An atom meets a barrier shaped like an upside-down parabola. Classically, it passes only if its energy $E$ exceeds the top, $V_0$. The curves show the quantum flux minus the classical flux at each energy, for a model barrier with $\hbar\omega = 50$ meV, where $\omega$ measures how sharply the top is curved. The parameter $u=\hbar\omega/(kT)$ is small when the atoms are hot.

**Your task:** Name the process behind each of the two shaded areas. Then find the line style whose two lobes cancel exactly.

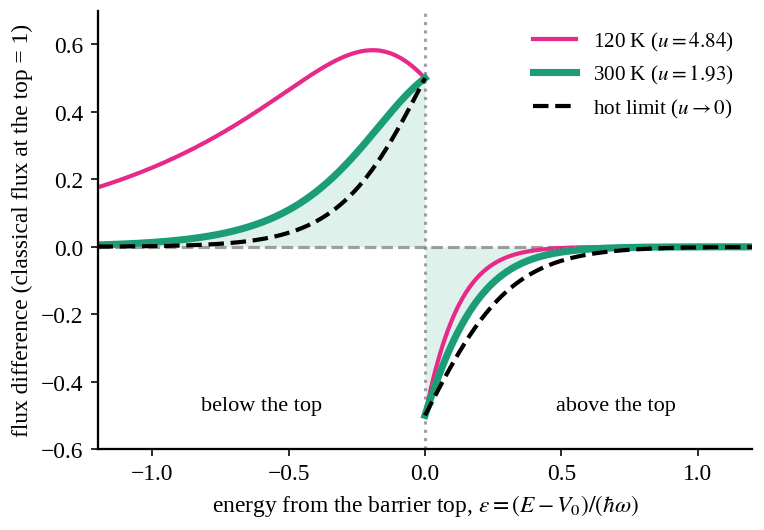

**Line of reasoning**

1. Left of the dotted line the classical flux is zero, so any positive difference is **tunnelling**. On the right every classical atom passes, so a negative difference means that some are turned back: **reflection above the barrier**.

2. For each line style, compare the heights at $\varepsilon=-0.2$ and $\varepsilon=+0.2$. Only one pair matches apart from the sign, and it keeps matching at every other distance from the top. Half a turn about the origin carries one of its lobes onto the other, so their areas cancel.

3. This symmetry belongs to the barrier: the fraction transmitted at some depth below the top equals the fraction reflected at the same height above it. Temperature breaks the balance through the Boltzmann factor $e^{-u\varepsilon}$, which enlarges the left lobe and shrinks the right one.

4. For small $u$, the leftover area therefore grows in proportion to $u$. The whole classical flux has area $1/u$ on these axes, so the relative correction is $u$ times the leftover area. It starts with $u^2$, with no term in $u$ alone.

5. Try it at 300 K. The shaded areas are about 0.17 and 0.08, which leaves 0.09. Multiplying by $u=1.93$ gives 0.17: quantum mechanics speeds up the crossing by about 17%. Tunnelling alone would have given nearly twice that.